Student: Ge ions of energy E = 50 keV strike Ge atoms, and a detector records the energy T of recoils leaving at an angle φ to the beam. These readings were made for the exercise and rounded as data are:

reading i     φ (degrees)     T (eV)
1     45     24350
2     60     11830
3     70     5230
4     80     877

Each T has a relative standard uncertainty r = 0.2 % and each angle setting a standard uncertainty σ(φ) = 0.02°, all independent. The beam energy has an independent uncertainty of 0.1 %, common to all readings. The zero of the angle scale has not been calibrated. I am to find the energy Q that goes into electronic excitation and the centre-of-mass scattering angle Θ. But nobody measured the projectile after the collision. How can I tell what energy is missing?

Lecturer: Momentum conservation supplies the projectile. First the premises. Each recoil comes from a single classical, nonrelativistic collision between a projectile of mass M₁ and speed v and a free atom of mass M₂ at rest. The collision transfers an energy Q ≥ 0 from the motion of the atoms to their electrons. We neglect the mass and momentum of any emitted electrons or photons, and take the scattering to be symmetric about the beam axis. Both atoms are of the same isotope, so M₁ = M₂ when we put in numbers.

The centre of mass moves at V = M₁v/(M₁ + M₂), and momentum conservation fixes the energy of that motion. What remains of E is the energy of relative motion,

Ec = M₂E/(M₁ + M₂).

Q is paid out of this, so the collision requires Ec ≥ Q. In the centre-of-mass frame both speeds shrink by the factor

f = √(1 − Q/Ec).

Student: Why the same factor for both? All the excitation might sit on one atom.

Lecturer: In that frame the two momenta are equal and opposite before and after, whichever atom is excited. The kinetic energy is proportional to the square of their common magnitude, and it falls from Ec to Ec − Q. So each momentum is multiplied by f.

In that frame the target initially moves backwards at speed V. It leaves at speed fV, turned through Θ. Add the velocity of the centre of mass and call the laboratory speed of the recoil uV. Its components along and across the beam give

u cos φ = 1 − f cos Θ,   u sin φ = f sin Θ.   (1)

Square and add: u² = 1 + f² − 2f cos Θ. The recoil energy is T = ½M₂V²u² = T₀u², and with cos Θ = 1 − 2 sin²(Θ/2),

T = T₀[(1 − f)² + 4f sin²(Θ/2)],   T₀ = M₁M₂E/(M₁ + M₂)².   (2)

For Q = 0 this is the elastic result 4T₀ sin²(Θ/2). For Q = Ec it is T₀, with both atoms moving along with the centre of mass. Here Ec = 25 keV and T₀ = 12.5 keV.

Student: That is one equation with two unknowns. I can trade a change in Q for a change in Θ and keep T as it is.

Lecturer: That is why you were given φ. Eliminate Θ from (1) to get f² = 1 − 2u cos φ + u², or

Q/Ec = 2u cos φ − u².   (3)

With A = M₂/M₁ we have Ec u = √(AET) and Ec u² = (1 + A)T, so Q = 2√(AET) cos φ − (1 + A)T. For equal masses,

Q = 2√(ET) cos φ − 2T.   (4)

Student: I see two ambiguities. Equation (3) is a quadratic, with roots

u = cos φ ± √(cos²φ − Q/Ec),   (5)

so two recoil energies belong to one angle. And the atoms are identical, so the detector may have caught the projectile.

Lecturer: Neither affects Q. Both roots satisfy (3), so a pair T, φ gives a single Q. Your four readings have u > cos φ and lie on the upper root. Notice also that a real root needs cos²φ ≥ Q/Ec, which sets a largest recoil angle.

As for identity, with equal masses the projectile leaves with components V(1 + f cos Θ) along the beam and Vf sin Θ across it. That is (1) with Θ replaced by π − Θ. Since Θ was eliminated, (4) holds for either atom. We adopt the convention that the detected atom is the recoil, and that fixes the meaning of Θ.

Student: Then I put each reading into (4) and call the result Qᵢ. I get 646, 661, 602 and 546 eV. They disagree.

Lecturer: You need their uncertainties before you can say so. Differentiate (4), with angles in radians, and use √(ET) cos φ = Q/2 + T:

dQ = (Q/2 − T) dT/T + (Q/2 + T) dE/E − s dφ,   s = 2√(ET) sin φ.   (6)

We work to first order in the errors. Set the beam energy aside for now, since its error is shared. The other two errors are independent and add in quadrature:

σᵢ² = (Qᵢ/2 − Tᵢ)²r² + sᵢ²σ(φ)².   (7)

The two contributions and their combination are:

i     Qᵢ (eV)     sᵢ (keV/rad)     from T (eV)     from φ (eV)     σᵢ (eV)
1     646     49.3     48.1     17.2     51.0
2     661     42.1     23.0     14.7     27.3
3     602     30.4     9.9     10.6     14.5
4     546     13.0     1.2     4.6     4.7

Student: The most energetic recoil gives the worst value? It was measured with the same relative precision as the others.

Lecturer: Equation (4) is a difference. In reading 1 you subtract 48.7 keV from 49.3 keV. By (6), a relative error in T reappears in Q multiplied in magnitude by |1/2 − T/Q|. That factor is 37 for reading 1 and 1.1 for reading 4.

Student: Then I assume that Q is the same in all four collisions and take a weighted mean. With wᵢ = 1/σᵢ² and W = Σwᵢ, I get ⟨Q⟩ = ΣwᵢQᵢ/W = 554.7 eV, with uncertainty 1/√W = 4.4 eV.

Lecturer: Keep the constant Q as our model, but test your fit. The sum χ² = Σwᵢ(Qᵢ − ⟨Q⟩)² is 32.4. For a correct linear model with independent errors, its expectation is the number of readings minus the number of fitted parameters, which is 3. Now you may say that they disagree.

Student: Perhaps the beam energy is wrong.

Lecturer: By (6), one standard error in E moves each Qᵢ by less than half of its σᵢ. Look instead at the uncalibrated zero. Suppose that the true angle is the reading φ plus an unknown offset δ. You evaluated (4) at an angle too small by δ, so to first order

Qᵢ = Q + sᵢδ.   (8)

This is a straight line in s, with intercept Q and slope δ. Minimise χ² = Σwᵢ(Qᵢ − Q − sᵢδ)², holding the wᵢ and sᵢ fixed. Define ⟨s⟩ = Σwᵢsᵢ/W and D = Σwᵢ(sᵢ − ⟨s⟩)². The derivative with respect to Q vanishes when Q = ⟨Q⟩ − ⟨s⟩δ. Substituting that into the condition for δ gives

δ = Σwᵢ(sᵢ − ⟨s⟩)Qᵢ/D,   Q = ⟨Q⟩ − ⟨s⟩δ.   (9)

Student: Both come from the same four numbers. I can't treat their errors as independent.

Lecturer: No, but ⟨Q⟩ and δ are uncorrelated. Each is a linear combination of independent Qᵢ with variances 1/wᵢ. The variance of ⟨Q⟩ is Σwᵢ/W² = 1/W. That of δ is Σwᵢ(sᵢ − ⟨s⟩)²/D² = 1/D. Their covariance is Σwᵢ(sᵢ − ⟨s⟩)/(WD), which vanishes by the definition of ⟨s⟩. Hence

σ(δ)² = 1/D,   σ(Q)² = 1/W + ⟨s⟩²/D,   cov(Q, δ) = −⟨s⟩/D.   (10)

With ⟨s⟩ = 15.7 keV/rad, the results are

Q = 501.1 ± 10.5 eV,   δ = 0.196° ± 0.035°.

Now χ² is 0.61, against an expectation of 2. By Taylor's theorem the term dropped from (8) is at most √(ET) δ² in magnitude, which is 0.41 eV for the largest T.

Student: So I fit better and my error bar more than doubles. That looks like a step backwards.

Lecturer: Your first error bar took δ = 0 as known. By (9), the mean lies above the intercept by ⟨s⟩δ = 53.6 eV, more than ten times the uncertainty you quoted. The second term of σ(Q)² is the cost of extrapolating the line to s = 0. The correlation coefficient cov(Q, δ)/[σ(Q)σ(δ)] is −0.91: a larger offset goes with a smaller Q.

Student: We still owe the beam energy. Why not put it into each σᵢ?

Lecturer: Because it moves all four values together, so its effects must be added with their signs. Write (9) as

Q = ΣcᵢQᵢ,   cᵢ = wᵢ[1/W − ⟨s⟩(sᵢ − ⟨s⟩)/D].

A change in E multiplies all the sᵢ by a common factor, which leaves the cᵢ unchanged at fixed weights. Then (6) gives

dQ = Σcᵢ(Qᵢ/2 + Tᵢ) dE/E.   (11)

Raising the adopted E by 0.1 % changes Q by −3.8 eV. Every Qᵢ rises, yet the intercept falls, because the line steepens. In the slope (9), the common factor 1 + dE/(2E) in the sᵢ cancels the contribution of the Qᵢ/2 in (6), leaving

dδ = [Σwᵢ(sᵢ − ⟨s⟩)Tᵢ/D] dE/E,

so the same rise in E changes δ by 0.021°. Adding these shifts in quadrature to σ(Q) and σ(δ) gives total uncertainties of 11.1 eV and 0.041°.

Student: I still distrust the offset. Different angles mean different collisions, so why should Q be constant? If the true Q rose linearly with s, a perfect angle scale would give the same line.

Lecturer: It would, and these four readings cannot separate the two explanations. So here is a fifth, also made for the exercise and with the same uncertainties. With the detector on the other side of the beam, at a scale reading of 60°, the energy is T₅ = 12160 eV. This too lies on the upper root. Suppose that each angle has a single recoil energy on that root. If δ were zero, symmetry about the beam would then make this reading agree with reading 2, even if Q varied with Θ. Yet (4) gives Q₅ = 338 ± 28 eV, against Q₂ = 661 ± 27 eV.

On that side the true angle is φ − δ, so Q₅ = Q − s₅δ. Assume a common Q for just these two neighbouring angles and subtract:

δ = (Q₂ − Q₅)/(s₂ + s₅),   σ(δ) = √(σ₂² + σ₅²)/(s₂ + s₅).

The result is 0.218° ± 0.027°. It shares reading 2 with the fit, but it does not need Q to be constant over the whole range of angles. It differs from the fitted offset by less than its own uncertainty.

The sensitivity s to the angle, counted negative on the other side of the beam, runs across the figure, which shows each Qᵢ from (4) at E = 50 keV. The line (8), fitted to readings 1 to 4 and flanked by its standard uncertainty at fixed E, crosses s = 0 at Q = 501 eV, well below their weighted mean of 555 eV. Reading 5 took no part in the fit, yet it lies close to the extended line and far from that mean.

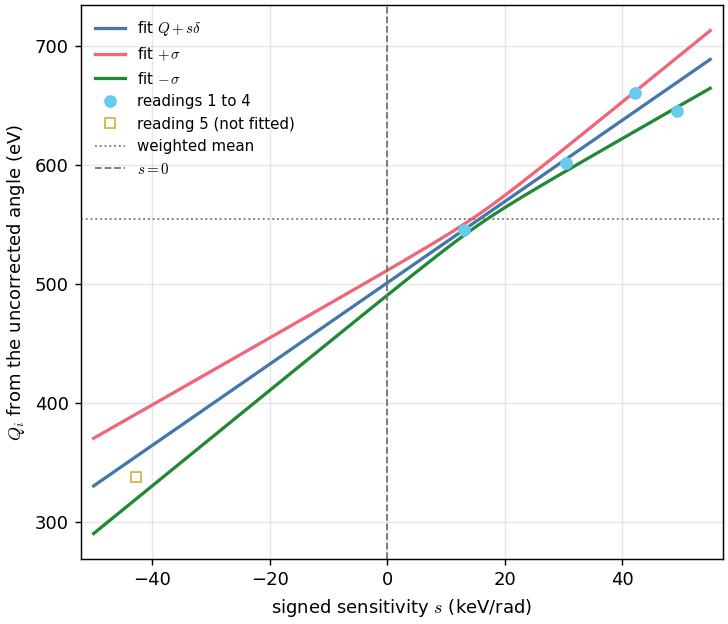

Student: Then I accept the offset. That leaves Θ.

Lecturer: Return to the recoil formula. The fitted Q gives f = 0.9899, and (2) becomes

sin²(Θ/2) = [T/T₀ − (1 − f)²]/(4f).   (12)

For the error, put q = Q/Ec, so that df = −dq/(2f). Differentiating u² = 1 + f² − 2f cos Θ gives

2f sin Θ dΘ = d(u²) + (f − cos Θ) dq/f,

where d(u²) = u²(dT/T − dE/E) and dq = dQ/Ec − q dE/E. These four terms are correlated, since Q was fitted to the same data. But the standard deviation of a sum cannot exceed the sum of the standard deviations. Adding their magnitudes, with the total uncertainty for Q, therefore bounds σ(Θ).

As a check, we also predict each T from the upper root of (5), using the fitted Q and the angle φ + δ:

i     Θ (degrees)     bound on σ(Θ) (degrees)     T predicted (keV)     T read (keV)
1     89.08     0.18     24.33     24.35
2     58.53     0.10     11.85     11.83
3     37.93     0.06     5.226     5.230
4     15.29     0.02     0.877     0.877

Each prediction lies within 0.2 % of its reading. The largest recoil angle, arccos √(Q/Ec), is 81.9°, and all four corrected angles lie below it.

Student: So my answer, within the model of constant Q, is Q = 501 ± 11 eV and δ = 0.196° ± 0.041°, with the angles Θ in the table. What were the readings made from?

Lecturer: From Q = 500 eV and δ = 0.2°, with each T then displaced by less than its uncertainty and rounded. You have recovered both parameters within one standard uncertainty.